\textbf{Lecturer.} Non-overlapping spheres of radius $R$ form a simple cubic lattice with lattice constant $a=5\,a_0$, one sphere per cell of volume $\Omega$. The potential is $-V_0$ inside them and zero outside. Augmented plane waves were built at energy $E=0.3$ Ry, for $\mathbf K=0$ and for $\mathbf K_1$ along a cube axis, with $K_1=2\pi/a$. These data were made for the exercise:
\begin{equation}
\rho=\left|\frac{A_{00}(\mathbf K_1)}{A_{00}(0)}\right|=0.234\pm0.002,\qquad
\lambda=\frac{D_{00}(0)}{v_{00}(0)}=-(1.48\pm0.01)\,a_0^{-1}.
\end{equation}
$A_{lm}$ is the coefficient inside the sphere, $v_{lm}$ the channel's value at the surface, and $D_{lm}$ its radial slope inside minus outside. The s-wave radial function has no zero for $0<s\le R$. The errors are independent standard uncertainties; $a$ and $E$ are exact. Find $R$ and $V_0$.

\textbf{Student.} I can't. A coefficient depends on how the radial function is normalised, and you haven't said.

\textbf{Lecturer.} See whether it survives in the ratio. With position $\boldsymbol\tau+\mathbf s$ measured from the sphere's centre $\boldsymbol\tau$, the Rayleigh expansion gives
\begin{equation}
\frac{e^{i\mathbf K\cdot(\boldsymbol\tau+\mathbf s)}}{\sqrt\Omega}
=\frac{4\pi}{\sqrt\Omega}\,e^{i\mathbf K\cdot\boldsymbol\tau}\sum_{lm}i^l j_l(Ks)\,Y_{lm}^*(\hat{\mathbf K})\,Y_{lm}(\hat{\mathbf s}).
\end{equation}
Inside, the wave is $\sum_{lm}A_{lm}u_l(s,E)Y_{lm}(\hat{\mathbf s})$, with $u_l$ the regular radial solution. The $Y_{lm}$ are orthonormal, so continuity at $s=R$ holds channel by channel. For $u_l(R,E)\neq0$,
\begin{equation}
A_{lm}=\frac{4\pi}{\sqrt\Omega}\,i^l e^{i\mathbf K\cdot\boldsymbol\tau}\,\frac{j_l(KR)}{u_l(R,E)}\,Y_{lm}^*(\hat{\mathbf K}).
\end{equation}
For $l=0$ the same $u_0(R,E)$ divides both coefficients and cancels. The phase has modulus 1, $Y_{00}$ is constant and $j_0(0)=1$, so
\begin{equation}
\rho=|j_0(x)|=\left|\frac{\sin x}{x}\right|,\qquad x=K_1R.
\end{equation}

\textbf{Student.} That oscillates. Is there only one root?

\textbf{Lecturer.} The spheres don't overlap, so $R\le a/2$ and $0<x\le\pi$. There $\sin x/x$ is non-negative and has derivative $(x\cos x-\sin x)/x^2$. The numerator starts from zero and has derivative $-x\sin x$, so it is negative and the function falls. The single root is $x=2.513$, hence $R=1.9998\,a_0$.

\textbf{Student.} But you've matched the wave at the surface. Shouldn't $\lambda$ be zero?

\textbf{Lecturer.} Each channel has one coefficient, and the value has used it up. Subtracting the outer slope from the inner one leaves
\begin{equation}
D_{lm}=\frac{4\pi}{\sqrt\Omega}\,i^l e^{i\mathbf K\cdot\boldsymbol\tau}Y_{lm}^*(\hat{\mathbf K})
\left[j_l(KR)L_l(E)-K j_l'(KR)\right],\qquad L_l=\frac{u_l'(R,E)}{u_l(R,E)},
\end{equation}
where $j_l'$ is the derivative with respect to the argument and $u_l'$ that with respect to $s$. At $\mathbf K=0$ and $l=0$ the last term vanishes, and division by $v_{00}$ gives $\lambda=L_0(E)$.

\textbf{Student.} To get a depth from that, you must assume $E$ lies above the well's floor.

\textbf{Lecturer.} The sign of $\lambda$ decides it. Let $\kappa^2=2m_e(E+V_0)/\hbar^2$. If $\kappa^2=-q^2<0$, then $u_0\propto\sinh(qs)/s$ and $L_0=q\coth qR-1/R>0$. If $\kappa=0$, then $L_0=0$. Our $\lambda$ is negative, so $\kappa^2>0$ and $u_0\propto\sin(\kappa s)/s$. With $y=\kappa R$,
\begin{equation}
1+\lambda R=h(y)=y\cot y,\qquad h'(y)=\frac{\sin2y-2y}{2\sin^2y}.
\end{equation}
The absence of a zero means $0<y<\pi$, where $h'<0$. The single root is $y=2.281$, and
\begin{equation}
V_0=\frac{\hbar^2y^2}{2m_eR^2}-E=1.0006\ \mathrm{Ry}.
\end{equation}

\textbf{Student.} For the error, I'd combine those of $y$ and $R$ in quadrature.

\textbf{Lecturer.} You used $R$ to find $y$, so their errors are correlated. Go back to the independent data. To first order, $h'\,dy=R\,d\lambda+\lambda\,dR$, and therefore
\begin{equation}
dR=\frac{R\,d\rho}{\cos x-\rho},\qquad
dV_0=2(E+V_0)\left[\frac{R\,d\lambda}{y h'}+\left(\frac{\lambda}{y h'}-\frac1R\right)dR\right].
\end{equation}
Now $dR$ contains $d\rho$ alone, so the $d\lambda$ and $dR$ terms add in quadrature. The radius has $\sigma_R=0.0038\,a_0$. The depth receives 0.0047 Ry from $\lambda$ and 0.0036 Ry from $R$, together $\sigma_V=0.0060$ Ry.

\textbf{Student.} Then I can quote the two results separately?

\textbf{Lecturer.} With their correlation coefficient, $(\partial V_0/\partial R)_\lambda\,\sigma_R/\sigma_V=-0.61$. An error in $\rho$ that makes the radius too large makes the well too shallow. The answer is
\begin{equation}
R=(1.9998\pm0.0038)\,a_0,\qquad
V_0=(1.0006\pm0.0060)\ \mathrm{Ry}.
\end{equation}
I made the data from $R=2a_0$ and $V_0=1$ Ry. Both lie within one standard uncertainty of your results.

The well depth $V_0$ is plotted against the sphere radius at fixed $E=0.3$ Ry, for the measured $\lambda$ and for values one standard uncertainty to either side; the vertical lines mark $R$ and $R\pm\sigma_R$ as found from $\rho$ with $a=5\,a_0$. Each curve falls, so a larger radius goes with a shallower well, while a more negative $\lambda$ at the same radius requires a deeper one.

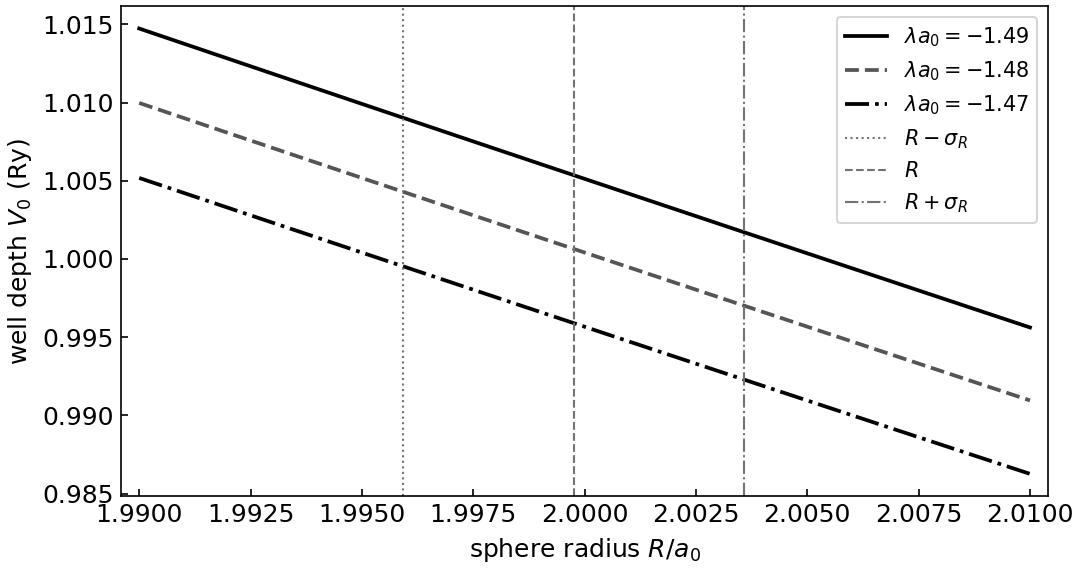

